# Reading a transfer-doped diamond surface backwards

**The annotated line.** An acceptor film on diamond holds $N$ acceptors per area in a sheet at distance $d$ from the surface. Before transfer their level lies $\Delta$ below the diamond valence edge. In equilibrium the hole density $p$ per area obeys

$$\Delta=\frac{q^2pd}{\varepsilon}+\delta(p)+kT\ln\frac{g\,p}{N-p}.$$

Here $q>0$ is the elementary charge, $\varepsilon$ the permittivity between sheet and surface, and $\delta=E_v-E_F$ the height of the valence edge at the surface above the Fermi level. The factor $g=g_0/g_-$ is the degeneracy of an empty acceptor divided by that of a filled one.

**The exercise.** A V₂O₅ film at 500 K is modelled as such a sheet, with $N$ = 8.0 × 10¹³ cm⁻². Three samples differ in an insulating spacer of thickness $t$, so that $d=d_0+t$. The readings below are made for this exercise and rounded as data are: $p$ stands for a Hall reading, $\delta$ for a reading of the valence edge against the Fermi level.

| Sample | $t$ (nm) | $p$ (cm⁻²) | $\delta$ (eV) |
|---|---|---|---|
| A | 0 | 4.04 × 10¹³ | 0.66 |
| B | 1 | 2.20 × 10¹³ | 0.44 |
| C | 2 | 1.53 × 10¹³ | 0.35 |

The standard errors are 2 % for each $p$, 0.02 eV for each $\delta$ and 10 % for the common $N$. Errors of different readings are independent. The model assumes a relative permittivity of 5 for the whole gap, $g$ = 0.5, and the same $\Delta$, $d_0$ and $N$ in all samples. Find $\Delta$ and $d_0$ with their errors.

## Beside "$q^2pd/\varepsilon$": where did the half go?

The field energy of two sheets with charge densities $\pm qp$ is $q^2p^2d/(2\varepsilon)$ per area, yet the line has no factor ½. The line is a condition on the *next* electron, so it contains the derivative of an energy.

Let the holes be the only charge in the diamond, balanced by the filled acceptors, and smear the acceptor charge into a uniform sheet. Let $\Phi(p)$ be the free energy per area of the hole gas, including its field energy inside the diamond, with hole energies counted from the surface valence edge. Its derivative is the chemical potential of a hole, $\Phi'(p)=\delta(p)$. Apart from terms independent of $p$, the free energy per area is

$$f(p)=-\Delta\,p+\frac{q^2p^2d}{2\varepsilon}+\Phi(p)+kT\left[p\ln\frac pN+(N-p)\ln\frac{N-p}{N}+p\ln g\right].$$

The bracket comes from counting: $n$ filled acceptors among $M$ can be arranged in $\binom Mn g_-^{\,n}g_0^{\,M-n}$ ways, and Stirling's formula for large numbers gives the logarithms. Setting $f'(p)=0$ removes the half and returns the annotated line.

## Beside "obeys": is there one solution?

Suppose $\delta(p)$ is continuous and does not decrease with $p$. As $p\to0$ the logarithm drives the right side to $-\infty$; as $p\to N$ it drives it to $+\infty$. In between, the electrostatic and logarithmic terms both rise strictly. Hence each $\Delta$ belongs to one $p$ between 0 and $N$.

For differentiable $\delta$, differentiation at fixed $\Delta$ gives the response to more acceptors:

$$\frac{d\ln p}{d\ln N}=\frac{kTN/(N-p)}{q^2pd/\varepsilon+p\,\delta'(p)+kTN/(N-p)}.$$

This is the self-limitation in one fraction. The transferred charge raises the acceptor level, and the first term of the denominator measures that rise. Dropping $p\,\delta'\ge0$ from the denominator gives an upper bound that needs no model of the hole gas.

## Beside "$\delta(p)$": a reading can replace a subband model

A forward calculation of $p$ needs the function $\delta(p)$, and with it the confinement and filling of the hole subbands. The inverse calculation needs its value at the observed densities, which the last column supplies. Write $\beta=q^2/\varepsilon$ and collect the known terms of sample $i$:

$$Y_i=\delta_i+kT\ln\frac{g\,p_i}{N-p_i}+\beta t_ip_i .$$

The annotated line becomes the equation of a straight line,

$$Y_i=\Delta-\beta d_0\,p_i .$$

Two samples fix its two parameters. With A and C,

$$d_0=\frac{Y_C-Y_A}{\beta(p_A-p_C)},\qquad \Delta=\frac{p_AY_C-p_CY_A}{p_A-p_C}.$$

The readings give $Y_A$ = 0.631 eV and $Y_C$ = 1.37 eV. Therefore $\Delta$ = 1.81 eV and $d_0$ = 0.809 nm.

With this $d_0$, the bound on $d\ln p/d\ln N$ for sample A is 0.0686. To first order, one percent more acceptors yields at most 0.0686 percent more holes.

## Beside the straight line: $p$ sits on both axes

An error in $p_i$ moves the point sideways and also changes $Y_i$. Error bars on $Y_i$ alone miss the sideways part. Differentiating the original condition keeps both. For small errors,

$$d\Delta-\beta p_i\,dd_0=e_i,\qquad e_i=d\delta_i+K_i\,dp_i-\frac{kT}{N-p_i}\,dN,$$

$$K_i=\beta(d_0+t_i)+\frac{kTN}{p_i(N-p_i)}.$$

The term $\beta d_0$ in $K_i$ is the sideways part. For sample A the error of $p$ contributes 0.0254 eV to $e_A$; without $\beta d_0$ it would appear to contribute 0.00174 eV.

Solving the pair of equations for A and C gives

$$dd_0=\frac{e_C-e_A}{\beta(p_A-p_C)},\qquad d\Delta=\frac{p_Ae_C-p_Ce_A}{p_A-p_C}.$$

Set $dN=0$ for the moment. Then $e_A$ and $e_C$ are independent, with variances $\sigma_i^2=\sigma_\delta^2+K_i^2\sigma_{p_i}^2$, and

$$\sigma_{d_0}^2=\frac{\sigma_A^2+\sigma_C^2}{\beta^2(p_A-p_C)^2},\qquad \sigma_\Delta^2=\frac{p_A^2\sigma_C^2+p_C^2\sigma_A^2}{(p_A-p_C)^2}.$$

Here $\sigma_A$ = 0.0323 eV and $\sigma_C$ = 0.0379 eV. In $\Delta$ the error of C carries the weight $p_A$ and that of A the smaller weight $p_C$: the intercept lies at $p=0$, on the side of C.

The two results do not err independently. Their covariance is

$$\operatorname{cov}(\Delta,d_0)=\frac{p_A\sigma_C^2+p_C\sigma_A^2}{\beta(p_A-p_C)^2}>0,$$

which corresponds to a correlation coefficient of 0.923. An overestimated $\Delta$ tends to come with an overestimated $d_0$.

## Beside "$N$": a common error partly cancels

The same $N$ enters both samples, so its contributions must be combined with their signs before squaring. Inserting the $dN$ terms of $e_A$ and $e_C$ gives

$$\frac{\partial\Delta}{\partial N}=-\frac{kT\,(N-p_A-p_C)}{(N-p_A)(N-p_C)},\qquad \frac{\partial d_0}{\partial N}=\frac{kT}{\beta(N-p_A)(N-p_C)}.$$

The stated error of $N$ contributes 0.00327 eV to the error of $\Delta$ and 0.00372 nm to that of $d_0$. Each is less than a tenth of the contribution from $p$ and $\delta$. Adding the squares completes the answer:

- $\Delta$ = 1.81 ± 0.06 eV
- $d_0$ = 0.81 ± 0.05 nm

These are standard errors to first order, at fixed $T$, $t$, $\varepsilon$ and $g$. The values belong to the sheet model and its made-up readings.

A calibration error shared by all densities also needs signs. If every $p_i$ is changed by the same small fraction $\eta$, then

$$d\Delta=\frac{p_Ap_C(K_C-K_A)}{p_A-p_C}\,\eta .$$

For $\eta$ = 2 % this shift is 0.0363 eV. It replaces the independent $p$ errors if the uncertainty lies in the common scale.

## Beside sample B: the unused reading is a test

B took no part in the inversion. Its residual is

$$r=\delta_B+\beta(d_0+t_B)p_B+kT\ln\frac{g\,p_B}{N-p_B}-\Delta .$$

The fitted parameters carry errors of their own. With $\lambda=(p_B-p_C)/(p_A-p_C)$, the error of the fitted line at $p_B$ is $\lambda e_A+(1-\lambda)e_C$. For fixed $N$ the residual therefore has the variance

$$\sigma_r^2=\sigma_B^2+\lambda^2\sigma_A^2+(1-\lambda)^2\sigma_C^2 .$$

The data give $r$ = −0.0048 eV and $\sigma_r$ = 0.046 eV. The residual is smaller than its standard error, so B agrees with the line through A and C.

The line passes almost through the point of B, although only A and C fix it. Plotted is $Y$ against the hole density $p$, with $T$ = 500 K, $N$ = 8.0 × 10¹³ cm⁻², a relative permittivity of 5 and $g$ = 0.5 held fixed. The intercept at $p=0$ is $\Delta$, and the downward slope is $\beta d_0$.

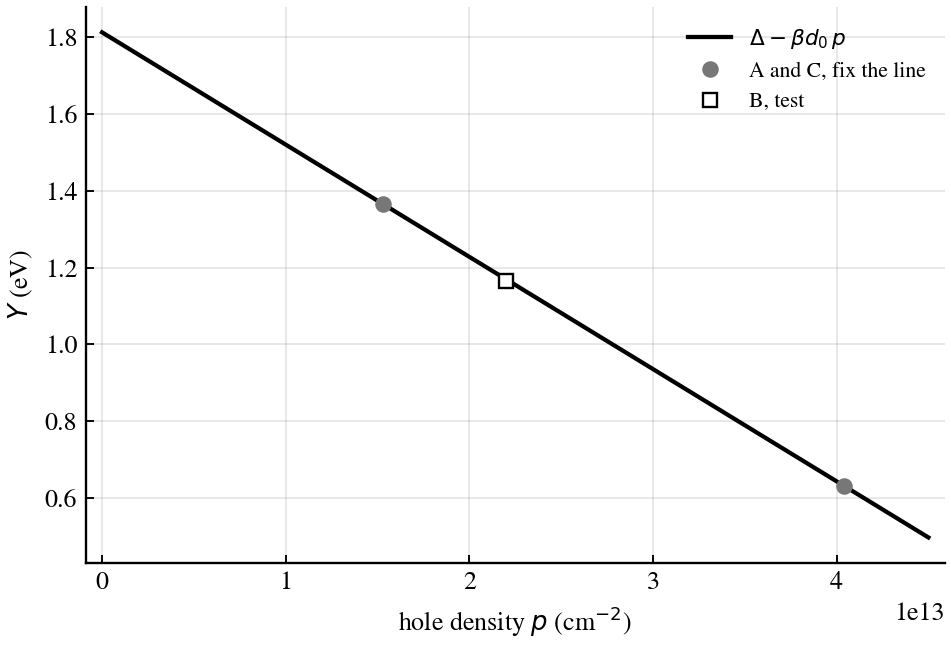

## Beside "$\varepsilon$": why not fit it too?

Three samples supply three equations, and $\Delta$, $\beta d_0$ and $\beta$ enter them linearly. Counting equations suggests that $\varepsilon$ can be inferred as well. The weights

$$w_A=p_B-p_C,\qquad w_B=p_C-p_A,\qquad w_C=p_A-p_B$$

satisfy $\sum w_i=0$ and $\sum w_ip_i=0$, so they eliminate $\Delta$ and $\beta d_0$. What remains is

$$\beta=-\frac{\sum_iw_i\left[\delta_i+kT\ln\dfrac{g\,p_i}{N-p_i}\right]}{\sum_iw_it_ip_i}.$$

The errors of $\delta$ alone then give $\beta$ a standard error of $\sigma_\delta\sqrt{\sum w_i^2}\,/\,|\sum w_it_ip_i|$. This is 1.62 times the assumed $\beta$. The denominator is small because the points $(p_i,t_ip_i)$ lie nearly on a straight line. These data do not determine the permittivity to within its own size.

The assumed $\varepsilon$ thus remains an input, and its influence can be stated. Since $t_A=0$,

$$\frac{\partial\Delta}{\partial\ln\varepsilon}=-\frac{\beta t_Cp_Ap_C}{p_A-p_C},\qquad \frac{\partial d_0}{\partial\ln\varepsilon}=d_0-\frac{t_Cp_C}{p_A-p_C}.$$

To first order, a permittivity one percent larger lowers $\Delta$ by 0.018 eV and $d_0$ by 0.0041 nm.

## Beside "$g$": an offset the densities cannot reveal

Multiplying $g$ by a factor $\gamma$ adds $kT\ln\gamma$ to every $Y_i$. The slope stays the same and the intercept rises by $kT\ln\gamma$. At a single temperature the readings therefore determine $d_0$ and the combination $\Delta-kT\ln g$, but not $\Delta$ and $g$ separately.

The assumed $g$ describes a nondegenerate empty state and a spin doublet when filled. Replacing it by $g=1$ raises the inferred $\Delta$ by $kT\ln2$ = 0.0299 eV and leaves $d_0$ unchanged.